# Cauchy–Born rule in a second-neighbour chain: comments in the margin

**The line to be explained.** A chain of equal masses $m$ has reference spacing $a$ and stretch $F$. Its energy per atom is

$$W(F)=\phi(Fa)+\phi(2Fa),\qquad K_1=\phi''(Fa),\quad K_2=\phi''(2Fa),\quad C=K_1+4K_2 .$$

Longitudinal waves obey

$$m\omega^2=4\sin^2\frac{ka}{2}\left(K_1+4K_2\cos^2\frac{ka}{2}\right).$$

The continuum requires $C>0$. The lattice requires $K_1>0$ as well. When both hold, a load varying on the scale $L$ gives a relative Cauchy–Born strain error of order $(a/L)^2$.

**On "Cauchy–Born rule".** The rule gives the continuum, at each point, the energy per atom of a chain stretched uniformly by the local $F$. Since $W''(F)=a^2C$, the continuum's stiffness contains $K_1$ and $K_2$ in the combination $C$ alone.

**On the symbols.** $F$ is a pure number, and $\phi$ is a pair energy as a function of distance, so $K_1$ and $K_2$ are force constants. Positions $x$ and wave numbers $k$ refer to the reference chain, where atom $n$ sits at $x_n=na$. Atoms move along the chain only.

**On "the scale $L$".** Let $E(x)$ be the small extra strain that the continuum predicts on top of $F$. Define $L$ by $\max|E''|=\max|E|/L^2$. For a sinusoid of wave number $q$ this means $L=1/|q|$.

**On "load".** Let $f(x)/a$ be the applied force per reference length. Each atom carries the load of its own cell,
$$f_n=\frac1a\int_{x_n-a/2}^{x_n+a/2}f\,dx .$$
The continuum's equilibrium is $a^2C\,U''+f=0$, with $E=U'$.

**On "stable".** Write $\gamma=\min(K_1,C)$. Stable here means that the second-order energy is bounded below by a positive constant times the sum of squared bond strains, with one constant for all wavelengths.

## First derivation: plane waves

**On the missing first derivatives.** Put atom $n$ at $nFa+u_n$ and expand the energy. The terms linear in $u$ are $\phi'(Fa)\sum(u_{n+1}-u_n)$ and $\phi'(2Fa)\sum(u_{n+2}-u_n)$. Both sums vanish for periodic $u_n$, so the tension already in the chain does not enter the longitudinal equation of motion:

$$m\ddot u_n=K_1(u_{n+1}-2u_n+u_{n-1})+K_2(u_{n+2}-2u_n+u_{n-2}).$$

**On "insert a wave".** With $u_n\propto e^{i(kna-\omega t)}$ and $\theta=ka$,

$$m\omega^2=2K_1(1-\cos\theta)+2K_2(1-\cos2\theta)=4K_1\sin^2\frac\theta2+4K_2\sin^2\theta .$$

Since $\sin^2\theta=4\sin^2\frac\theta2\cos^2\frac\theta2$, the stated dispersion follows.

**On "the lattice also needs $K_1>0$".** The bracket $K_1+4K_2\cos^2\frac\theta2$ is linear in $\cos^2\frac\theta2$. It runs from $K_1$ at $\theta=\pi$ to $C$ as $\theta\to0$, so its smallest value on the closed interval is $\gamma$. A wave's squared bond strain is proportional to $4\sin^2\frac\theta2$, so the bracket is the stiffness per squared bond strain. Stability for all wavelengths therefore holds if and only if $K_1>0$ and $C>0$. The continuum sees the end $\theta\to0$ and misses the end $\theta=\pi$.

**On "strain error".** Apply $f=f_0e^{iqx}$ with $0<|q|\le\pi/a$, and now let $\theta=qa$. Averaging over a cell gives

$$f_n=f_0\,\frac{\sin(\theta/2)}{\theta/2}\,e^{iqx_n}.$$

The static displacement amplitude is that of $f_n$ divided by $4\sin^2\frac\theta2\,(K_1+4K_2\cos^2\frac\theta2)$. The bond strain $e_n=(u_{n+1}-u_n)/a$, referred to the bond's midpoint, multiplies this amplitude by $2i\sin(\theta/2)/a$. The continuum has displacement amplitude $f_0/(C\theta^2)$ and strain amplitude $i\theta/a$ times that. Dividing lattice strain by continuum strain at the midpoint gives

$$R(\theta)=\frac{C}{K_1+4K_2\cos^2\frac\theta2},\qquad R-1=\frac{4K_2\sin^2\frac\theta2}{K_1+4K_2\cos^2\frac\theta2}.$$

**On "of order $(a/L)^2$".** The denominator is at least $\gamma$, and $4\sin^2\frac\theta2\le\theta^2$. Hence

$$|R-1|\le\frac{|K_2|}{\gamma}\,\theta^2=\frac{|K_2|}{\gamma}\left(\frac aL\right)^2,\qquad R-1\to\frac{K_2}{C}\,\theta^2\quad(\theta\to0).$$

For a sum of such loads with continuum strain amplitudes $E_q$, linearity gives an error of at most $(|K_2|a^2/\gamma)\sum q^2|E_q|$ in any bond. If the load keeps its shape while $L$ grows, every $q$ scales as $1/L$ and the error bound, relative to $\max|E|$, again scales as $(a/L)^2$.

**On a different way of loading.** If the atoms carry the sampled values $f(x_n)$ instead of cell averages, $R$ gains the factor $(\theta/2)/\sin(\theta/2)$. The leading coefficient changes from $K_2/C$ to $K_2/C+1/24$, and the order stays $\theta^2$.

## Second derivation: bond strains, without waves

**On "write the energy in strains".** Take a closed chain of $N$ atoms, $N$ even, whose period may change under a prescribed tension. The work of that tension cancels the linear terms. A second-neighbour bond extends by $a(e_n+e_{n+1})$, so the second-order energy is

$$\mathcal E=\frac{a^2}{2}\sum_n\left[K_1e_n^2+K_2(e_n+e_{n+1})^2\right].$$

The identity $(e_n+e_{n+1})^2=2e_n^2+2e_{n+1}^2-(e_{n+1}-e_n)^2$ turns it into

$$\mathcal E=\frac{a^2}{2}\sum_n\left[C\,e_n^2-K_2(e_{n+1}-e_n)^2\right].$$

The first term is the Cauchy–Born energy. The second is what the rule drops.

**On the validity condition.** If $K_2\ge0$, the first form gives $\mathcal E\ge\frac{a^2}{2}K_1\sum e_n^2$, and here $\gamma=K_1$. If $K_2\le0$, the second form gives $\mathcal E\ge\frac{a^2}{2}C\sum e_n^2$, and here $\gamma=C$. In both cases

$$\mathcal E\ge\frac{a^2}{2}\,\gamma\sum_n e_n^2 ,$$

so $K_1>0$ and $C>0$ suffice. They are also necessary. Uniform strain $e_n=e$ costs $\frac{a^2}{2}Ce^2$ per atom, and alternating strain $e_n=(-1)^ne$ costs $\frac{a^2}{2}K_1e^2$ per atom. In the alternating pattern the second-neighbour bonds keep their length, which is why $K_2$ cannot rescue it.

**On the force through a cut.** Cut the chain between atoms $n$ and $n+1$. One first-neighbour bond and two second-neighbour bonds cross the cut. The extra tension is

$$T_n=a\left[K_1e_n+K_2(e_{n-1}+2e_n+e_{n+1})\right]=a\left[C\,e_n+K_2\,\Delta e_n\right],$$

with $\Delta e_n=e_{n+1}-2e_n+e_{n-1}$. Equilibrium of atom $n$ is $T_n-T_{n-1}=-f_n$.

**On matching the continuum.** The continuum tension is $T(x)=aC\,E(x)$, with $T'=-f/a$. Integrated over one cell, it changes by $-f_n$, just as $T_n$ does. With the same tension prescribed at one bond, the two agree at every midpoint. Writing $E_n$ for $E$ at the midpoint of bond $n$,

$$C\,e_n+K_2\,\Delta e_n=C\,E_n .$$

**On the error.** Let $\eta_n=e_n-E_n$. Subtraction gives

$$C\,\eta_n+K_2\,\Delta\eta_n=-K_2\,\Delta E_n .$$

Multiply by $\eta_n$ and sum. After summation by parts the left side is $\sum[C\eta_n^2-K_2(\eta_{n+1}-\eta_n)^2]$, which is at least $\gamma\sum\eta_n^2$ by the energy bound. The Cauchy–Schwarz inequality on the right side then gives $\gamma\,\eta_{\rm rms}\le|K_2|\,(\Delta E)_{\rm rms}$. Finally,

$$\Delta E_n=\int_0^a(a-t)\left[E''(x+t)+E''(x-t)\right]dt,$$

with $x$ the midpoint, so $|\Delta E_n|\le a^2\max|E''|$. Therefore

$$\eta_{\rm rms}\le\frac{|K_2|}{\gamma}\,a^2\max|E''|=\frac{|K_2|}{\gamma}\left(\frac aL\right)^2\max|E| .$$

This has the same order and the same constant as the first derivation.

## A soft mode before the elastic limit

**On the K point of graphene.** In a honeycomb sheet, a wave at the zone corner K changes by a phase of $\pm2\pi/3$ from one cell to the next along a primitive lattice vector. Three successive cells sum to zero, so the wave contributes nothing to the mean strain. In the chain, the wave at $ka=\pi$ plays this part, with phase $-1$. What follows is a one-dimensional model of a K-point mode softening under tension, and its strains are the model's, not graphene's.

**On the sign of $K_2$.** If $K_1$ reaches zero while $C$ is still positive, then $K_2>0$ there. Take $\varepsilon=F-1$ and a force constant $\kappa>0$. For distances $r$ near $a$ let

$$\phi=\kappa a^2\left(\frac{s^2}{2}-\frac{\beta s^3}{6}\right),\qquad s=\frac ra-1,$$

and near $2a$ let $\phi=\frac12\rho\kappa(r-2a)^2$. The values $\beta=$ 8 and $\rho=$ 0.05 are assumed. Then

$$K_1=\kappa(1-\beta\varepsilon),\qquad K_2=\rho\kappa,\qquad C=\kappa(1-\beta\varepsilon+4\rho).$$

The zone-boundary mode softens at $\varepsilon=1/\beta=$ 0.125. The elastic limit, $W''=0$, comes later, at $\varepsilon=(1+4\rho)/\beta=$ 0.150.

**On the stable side.** At $\varepsilon=$ 0.10 both conditions hold. For a sinusoidal load with a wavelength of 40 spacings, $R-1$ is 0.309 percent, below the bound of 0.617 percent.

**On the gap between the two limits.** At $\varepsilon=$ 0.14 the continuum is still stable, but $K_1<0$. The frequency vanishes where $\cos^2(\theta_0/2)=-K_1/(4K_2)$, at a wavelength of 4.59 spacings. For $\theta_0<\theta\le\pi$ one has $\omega^2<0$, and these shorter waves grow exponentially in time. Yet for the same load as before, the formula for $R-1$ gives 1.56 percent. A small long-wave error therefore does not certify the Cauchy–Born state: the two equilibria lie close together, but the lattice one is not a minimum.

The softening at the zone boundary before the elastic limit can be read from the bracket of the dispersion relation, $K_1+4K_2\cos^2(ka/2)$, plotted in units of $\kappa$ against wave number for four strains, with $\beta=$ 8 and $\rho=$ 0.05 held fixed. As the strain grows, the end at $ka=\pi$ reaches zero first, at $\varepsilon=$ 0.125, and the long-wave end, which is all the continuum sees, only at $\varepsilon=$ 0.150. Between these strains, at $\varepsilon=$ 0.14, the curve starts positive and crosses zero inside the zone.

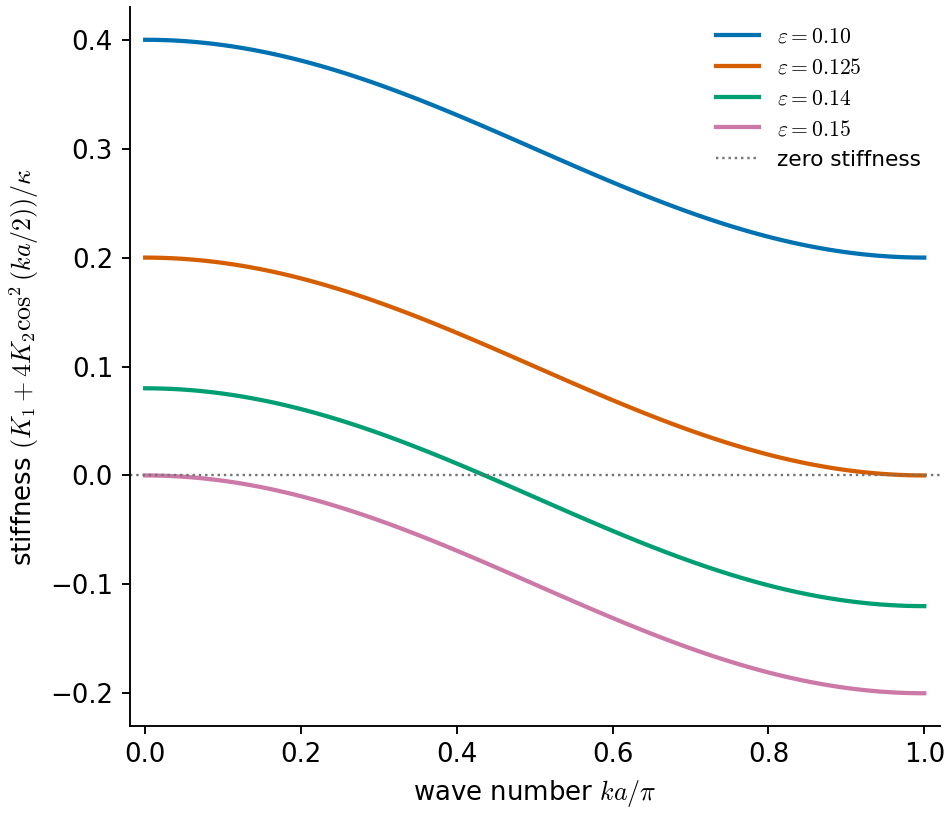

## What each route assumes

**Both routes.** They assume a periodic chain with one atom per cell, pair forces to second neighbours, motion along the chain, loads shared by cell averaging, and displacements small enough for the energy to be kept to second order about a uniform $F$. The error bounds also assume $K_1>0$ and $C>0$.

**Plane waves.** This route uses translation invariance to separate the wave numbers, and it takes loads with $0<|q|\le\pi/a$. It yields $R$ for each wave and a bound on every bond.

**Bond strains.** This route needs a periodic $E$ with a continuous second derivative, and the same prescribed tension in chain and continuum. It uses no Fourier decomposition and no limit on the wave numbers in the load. It yields a bound on the root-mean-square error.